\section*{Frozen outer orbitals in the avoided crossing of cyclobutadiene}

Where two frontier orbitals $a$ and $b$ of different symmetry cross, the configurations $a^2$ and $b^2$ share one symmetry and mix through the exchange integral $K_{ab}$. The statement that the two resulting states are split by $2\mathord{K}_{ab}$ at the crossing rests on an assumption: every other orbital keeps its occupation, two or zero. I want to see where this assumption enters, what replaces $K_{ab}$ when I drop it, and how much the barrier and the pericyclic minimum change for the automerisation of cyclobutadiene through the square.

\subsection*{Model and conventions}

I number the carbon atoms 1 to 4 round the ring, give each one an orthonormal $p_z$ orbital, and treat four $\pi$ electrons at clamped nuclei. The reaction coordinate $x$ shortens bonds 12 and 34 by $x$ and lengthens bonds 23 and 41 by $x$. The square is $x=0$, and the two rectangles have opposite signs of $x$. With zero differential overlap the $\pi$ Hamiltonian is
\begin{equation}
H=-\sum_{\langle ij\rangle,\mu}t_{ij}\left(c^\dagger_{i\mu}c_{j\mu}+c^\dagger_{j\mu}c_{i\mu}\right)
+\gamma_0\sum_i n_{i\uparrow}n_{i\downarrow}+\sum_{i<j}\gamma_{ij}n_in_j ,
\label{eq:H}
\end{equation}
where $\langle ij\rangle$ runs over the four bonds and $\mu$ over spin. I take $t_{12}=t_{34}=t+\alpha x$ and $t_{23}=t_{41}=t-\alpha x$, with $t,\alpha>0$. The repulsion $\gamma_{ij}$ is $\gamma_1$ between neighbours and $\gamma_2$ across a diagonal, and I take all three $\gamma$ to be independent of $x$. The $\sigma$ frame is four springs of constant $k$ and adds the energy $2kx^2$.

The two mirror planes that bisect opposite bonds fix the orbitals at every $x$:
\begin{equation}
\begin{aligned}
s&=\tfrac12(1,1,1,1), & \varepsilon_s&=-2t,\\
a&=\tfrac12(1,1,-1,-1), & \varepsilon_a&=-\Delta/2,\\
b&=\tfrac12(1,-1,-1,1), & \varepsilon_b&=+\Delta/2,\\
d&=\tfrac12(1,-1,1,-1), & \varepsilon_d&=+2t,
\end{aligned}
\qquad \Delta=4\alpha x .
\end{equation}
Each has its own pair of parities, so $a$ and $b$ cross at the square without mixing. I call $s$ and $d$ the outer orbitals.

In chemists' notation $(pq|p'q')=\sum_{ij}p_iq_i\gamma_{ij}p'_jq'_j$, with $\gamma_{ii}=\gamma_0$. The site-by-site product of two orbitals is proportional to one of the four sign patterns above, and these patterns are orthogonal eigenvectors of the matrix $\gamma_{ij}$. An integral therefore vanishes unless $pq$ and $p'q'$ give the same pattern. Three values remain:
\begin{equation}
\begin{aligned}
J&=\tfrac14(\gamma_0+2\gamma_1+\gamma_2) &&\text{for the products } ss,\ aa,\ bb,\ dd,\\
K&=\tfrac14(\gamma_0-2\gamma_1+\gamma_2) &&\text{for } ab,\ sd,\\
L&=\tfrac14(\gamma_0-\gamma_2) &&\text{for } sa,\ bd \text{ and for } sb,\ ad .
\end{aligned}
\label{eq:int}
\end{equation}
With $K_{pq}=(pq|pq)$ this gives $K_{ab}=K_{sd}=K$, while every exchange integral between a frontier orbital and an outer one is $L$. By the Slater--Condon rules a closed shell $p^2q^2$ has the repulsion energy $6J-2\mathord{K}_{pq}$, and two closed shells that differ by moving one pair from $p$ to $q$ are coupled by $K_{pq}$. I measure energies from $6J-2L$, the repulsion energy of both $s^2a^2$ and $s^2b^2$.

\subsection*{The two-configuration result}

If $s$ stays full and $d$ stays empty, the totally symmetric singlets are $s^2a^2$ and $s^2b^2$. Their energies are $-4t-\Delta$ and $-4t+\Delta$, and their coupling is $K$. With $B_0=2\alpha^2/k$ the spring energy is $\Delta^2/4B_0$, so the two potential curves are
\begin{equation}
E_\pm=-4t+\frac{\Delta^2}{4B_0}\pm\sqrt{\Delta^2+K^2}.
\label{eq:curves}
\end{equation}
For $K=0$ the lower curve has a cusp at the square, a height $B_0$ above its minima. I assume $0<K<2B_0$. The states at the square are then $\Phi_\pm=(s^2a^2\pm s^2b^2)/\sqrt2$, split by $2\mathord{K}$, and the top of the lower curve has come down by $K$.

Setting $dE_-/d\Delta=0$ away from the square gives $\sqrt{\Delta^2+K^2}=2B_0$, where $E_-=-4t-B_0-K^2/4B_0$. The positions of the minima and the barrier are
\begin{equation}
|x_{\min}|=\frac{\sqrt{4B_0^2-K^2}}{4\alpha},\qquad
B=B_0-K+\frac{K^2}{4B_0}.
\label{eq:barrier}
\end{equation}
The last term of $B$ is the stabilisation that the same mixing gives the rectangles. The upper curve, which goes over into the doubly excited configuration on either side, increases with $|\Delta|$. Its minimum along $x$ at the square is the pericyclic minimum, and its curvature in units of the $\sigma$ curvature is
\begin{equation}
\kappa=\frac{1}{4k}\left.\frac{d^2E_+}{dx^2}\right|_{x=0}=1+\frac{2B_0}{K}.
\label{eq:kappa}
\end{equation}

\subsection*{Where the assumption enters}

Symmetry told me that $s^2a^2$ and $s^2b^2$ may mix. The assumption entered when I took them to be the whole basis of their symmetry, so I now complete that basis. A configuration is totally symmetric if the sign patterns of its singly occupied orbitals multiply to $(1,1,1,1)$. Two different orbitals fail this test, and all four together pass it. The totally symmetric singlets are thus the six closed shells and the two singlets of $sabd$.

To fix phases I build closed shells from the pair creators $p^\dagger_\uparrow p^\dagger_\downarrow$, and singlet pairs from $(p^\dagger_\uparrow q^\dagger_\downarrow+q^\dagger_\uparrow p^\dagger_\downarrow)/\sqrt2$. Let $S$ be the product of the singlet pairs $ab$ and $sd$. Let $T$ be the overall singlet made from the triplet pairs $ab$ and $sd$, with its sign fixed by the second line below. The Slater--Condon rules give
\begin{equation}
\begin{aligned}
\langle S|H|s^2a^2\rangle&=2(ab|sd)-(ad|sb)=2\mathord{K}-L\equiv g,\\
\langle T|H|s^2a^2\rangle&=\sqrt3\,(ad|sb)=\sqrt3\,L,\\
\langle S|H|s^2d^2\rangle&=-(sa|db)-(sb|da)=-2L .
\end{aligned}
\end{equation}
The integrals \eqref{eq:int} are unchanged by $a\leftrightarrow b$, by $s\leftrightarrow d$, and by interchanging the two pairs. The state $S$ is even under all three operations, and $T$ is odd under each of the first two, which supplies the remaining couplings to closed shells. Within $sabd$ the exchange operator is $-\tfrac12\sum_{p<q}K_{pq}(1+\boldsymbol{\sigma}_p\cdot\boldsymbol{\sigma}_q)$, with Pauli spin operators $\boldsymbol{\sigma}_p$. It has $S$ and $T$ as eigenstates, with eigenvalues $2(K-L)$ and $2(L-K)$.

The combination $(s^2d^2-a^2b^2)/\sqrt2$ decouples, with energy $2(L-K)$. I define $C=(s^2d^2+a^2b^2)/\sqrt2$ and $X_\pm=(a^2d^2\pm b^2d^2)/\sqrt2$. In the order $\Phi_-,\Phi_+,T,C,S,X_-,X_+$ the $\pi$ Hamiltonian is
\begin{equation}
M=\begin{pmatrix}
-4t-K&-\Delta&\sqrt6L&0&0&K&0\\
-\Delta&-4t+K&0&2L&\sqrt2g&0&K\\
\sqrt6L&0&2(2L-K)&0&0&-\sqrt6L&0\\
0&2L&0&2(L-K)&-2\sqrt2L&0&2L\\
0&\sqrt2g&0&-2\sqrt2L&2\mathord{K}&0&\sqrt2g\\
K&0&-\sqrt6L&0&0&4t-K&-\Delta\\
0&K&0&2L&\sqrt2g&-\Delta&4t+K
\end{pmatrix}.
\label{eq:M}
\end{equation}
Freezing the outer orbitals amounts to deleting the $5\times2$ block $V$ below the upper left $2\times2$ block.

One property survives without the assumption. Reversing the signs of $\Phi_-$, $T$ and $X_-$ turns $M(\Delta)$ into $M(-\Delta)$. The spectrum is therefore even in $x$, and the square is a stationary point of every nondegenerate state.

\subsection*{The first correction}

I expand in $1/t$ at fixed $\Delta$, $K$ and $L$, on the premise that these are small compared with $4t$. Let $W_P$ and $W_Q$ be the $2\times2$ and $5\times5$ diagonal blocks of $M$ with their terms in $t$ removed, and let $G=\mathrm{diag}(4t,4t,4t,8t,8t)$ hold the excitation energies. I write an eigenvalue as $-4t+e$ and eliminate the five upper amplitudes. The two remaining amplitudes $u$ obey
\begin{equation}
\left[W_P-V^{\mathsf T}(G+W_Q-e)^{-1}V\right]u=e\,u .
\label{eq:part}
\end{equation}
To order $1/t$ the inverse is $G^{-1}$. No upper state couples to both $\Phi_-$ and $\Phi_+$, so the correction is diagonal:
\begin{equation}
h_-^{(1)}=-\frac{6L^2}{4t}-\frac{K^2}{8t},\qquad
h_+^{(1)}=-\frac{4L^2+2g^2}{4t}-\frac{K^2}{8t}.
\label{eq:shifts}
\end{equation}
The lower state gains from $T$, in which the frontier electrons and the outer electrons are each triplet coupled. The upper state gains from $C$ and $S$, and the states $X_\pm$ lower both equally.

The mean of the two shifts is independent of $x$ and drops out of barriers and splittings. Half their difference adds to $K$. Inserting $g=2\mathord{K}-L$, I find that the terms in $L^2$ cancel:
\begin{equation}
K_1=\frac{h_+^{(1)}-h_-^{(1)}}{2}=\frac{K(L-K)}{t},\qquad
K+K_1=K_{ab}\left(1+\frac{\gamma_1-\gamma_2}{2t}\right).
\label{eq:K1}
\end{equation}
This is the correction I was after. Through order $1/t$ the curves \eqref{eq:curves} keep their form, apart from a constant, with $K+K_1$ in place of $K$. The splitting at the square changes by $2\mathord{K}_1$, and differentiating \eqref{eq:barrier} gives the change of the barrier,
\begin{equation}
\delta B_1=-\left(1-\frac{K}{2B_0}\right)K_1 .
\label{eq:dB1}
\end{equation}
At order $1/t$ and for $\gamma_1>\gamma_2$, the splitting grows, the barrier falls and, by \eqref{eq:kappa}, the pericyclic minimum softens. For $\gamma_1=\gamma_2$, which includes purely on-site repulsion, $K_1$ vanishes although each state is shifted.

\subsection*{The next order}

To judge the truncation I keep one more term of the inverse in \eqref{eq:part}, namely $-G^{-1}(W_Q-e)G^{-1}$. Its part in $e$ produces a metric $1+N$, with $N=V^{\mathsf T}G^{-2}V$. Symmetric orthogonalisation then gives the $1/t^2$ term of the effective Hamiltonian,
\begin{equation}
h^{(2)}=V^{\mathsf T}G^{-1}W_QG^{-1}V-\tfrac12\left(NW_P+W_PN\right).
\end{equation}
With the blocks of \eqref{eq:M} its diagonal elements are
\begin{equation}
h^{(2)}_-=\frac{6L^3-3KL^2}{4t^2},\qquad
h^{(2)}_+=\frac{6L^3-9KL^2-4(L-K)K^2}{4t^2},
\end{equation}
and its off-diagonal element is proportional to $\Delta$. Calling half the diagonal difference $K_2$ and the off-diagonal element $w\Delta$, I have
\begin{equation}
K_2=-\frac{K\left[3L^2+2(L-K)K\right]}{4t^2},\qquad
w=\frac{3L^2-2(L-K)K}{8t^2}.
\end{equation}
A new effect appears here: $\Delta$ is reduced to $(1-w)\Delta$ in the $\pi$ energy, because weight has moved into $T$, $C$ and $S$, whose energies do not depend on $x$. Equations \eqref{eq:barrier} and \eqref{eq:kappa} still apply after the replacements $K\to K+K_1+K_2$, $\alpha\to(1-w)\alpha$ and $B_0\to(1-w)^2B_0$. The $1/t^2$ term of the barrier is then
\begin{equation}
\delta B_2=\frac{K_1^2}{4B_0}-\left(1-\frac{K}{2B_0}\right)K_2-2wB_0\left(1-\frac{K^2}{4B_0^2}\right).
\label{eq:dB2}
\end{equation}

\subsection*{Size for the automerisation}

I assume the round parameters $t=2.5$ eV, $\alpha=5$ eV/\AA, $k=50$ eV/\AA$^2$, $\gamma_0=11$ eV, $\gamma_1=7.5$ eV and $\gamma_2=6$ eV. All the numbers below belong to this model of cyclobutadiene. The parameters give $K=0.500$ eV, $L=1.25$ eV and $B_0=1$ eV, so $0<K<2B_0$ holds.

The shifts \eqref{eq:shifts} are $-0.950$ eV for the lower state and $-0.650$ eV for the upper one. Each exceeds $K$ in magnitude, but most of the shift is common to both. What remains is $K_1=0.150$ eV, or 30\% of $K_{ab}$, and \eqref{eq:dB1} gives $\delta B_1=-0.11$ eV.

In the table the first three rows come from \eqref{eq:barrier} and \eqref{eq:kappa}, with the replacements of the stated order inserted and not re-expanded. For the last row I diagonalise \eqref{eq:M}, add the spring energy and minimise the lowest curve over $x$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Treatment & Splitting (eV) & Barrier (eV) & $|x_{\min}|$ (\AA) & $\kappa$\\
\hline
Outer orbitals frozen & 1.00 & 0.562 & 0.097 & 5.00\\
Through $1/t$ & 1.30 & 0.456 & 0.095 & 4.08\\
Through $1/t^2$ & 1.08 & 0.394 & 0.087 & 4.14\\
Full matrix & 1.12 & 0.443 & 0.092 & 4.21\\
\hline
\end{tabular}
\end{center}

Diagonalising \eqref{eq:H} over all 36 determinants with zero spin projection gives the same lowest energy as \eqref{eq:M}, both at the square and at $x_{\min}$. At both geometries the lower state is therefore the ground state of the model.

The energy of the two lowest totally symmetric singlets, springs included, is plotted against $x$ for the parameters above, from \eqref{eq:curves} and from the full matrix \eqref{eq:M}, with each pair of curves measured from the minima of its own lower curve. Releasing the outer orbitals lowers the barrier from 0.562 to 0.443 eV and moves the minima slightly towards the square. The splitting grows by about as much as the barrier falls, so the two upper curves nearly touch at the pericyclic minimum, from which that of the full matrix rises less steeply.

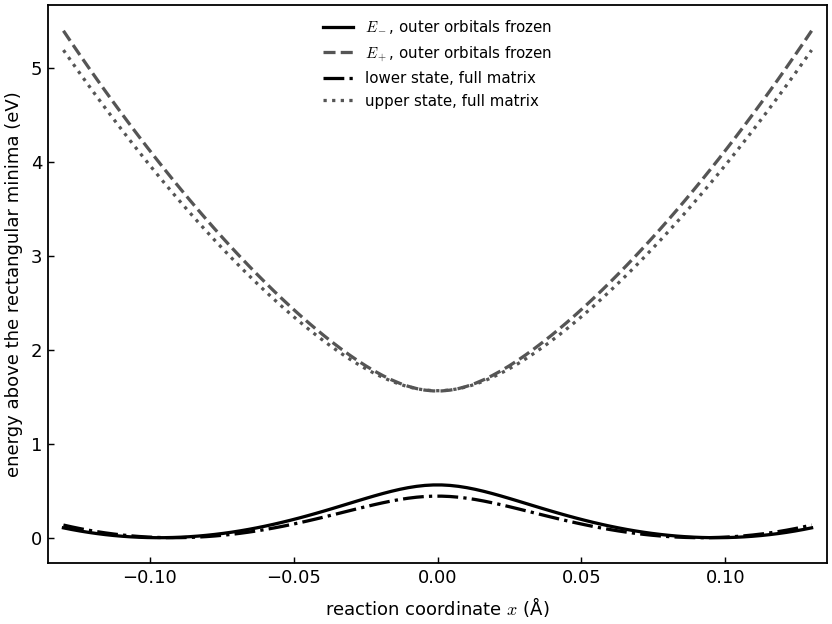

For the splitting, the first correction has the right sign but is 2.5 times the full change. The next term, $2\mathord{K}_2=-0.22$ eV, brings the estimate closer to the full value.

For the barrier, the $1/t$ row lies closer to the full value than the $1/t^2$ row does, so I cannot read that agreement as convergence. The three terms of \eqref{eq:dB2} are $0.006$, $0.082$ and $-0.148$ eV. The last two partly cancel, and the term in $w$ alone is larger in magnitude than $\delta B_1$. At $L/t=0.50$ I therefore take the changes from the full matrix. For these parameters their directions agree with those of the first correction \eqref{eq:K1}.

With the outer orbitals released, the crossing is still avoided, the ground state still has a barrier at the square, and the upper state still has its pericyclic minimum there. The splitting is 12\% larger than $2\mathord{K}_{ab}$, the barrier is 21\% lower than the two-configuration value, and the curvature of the pericyclic minimum is 16\% smaller.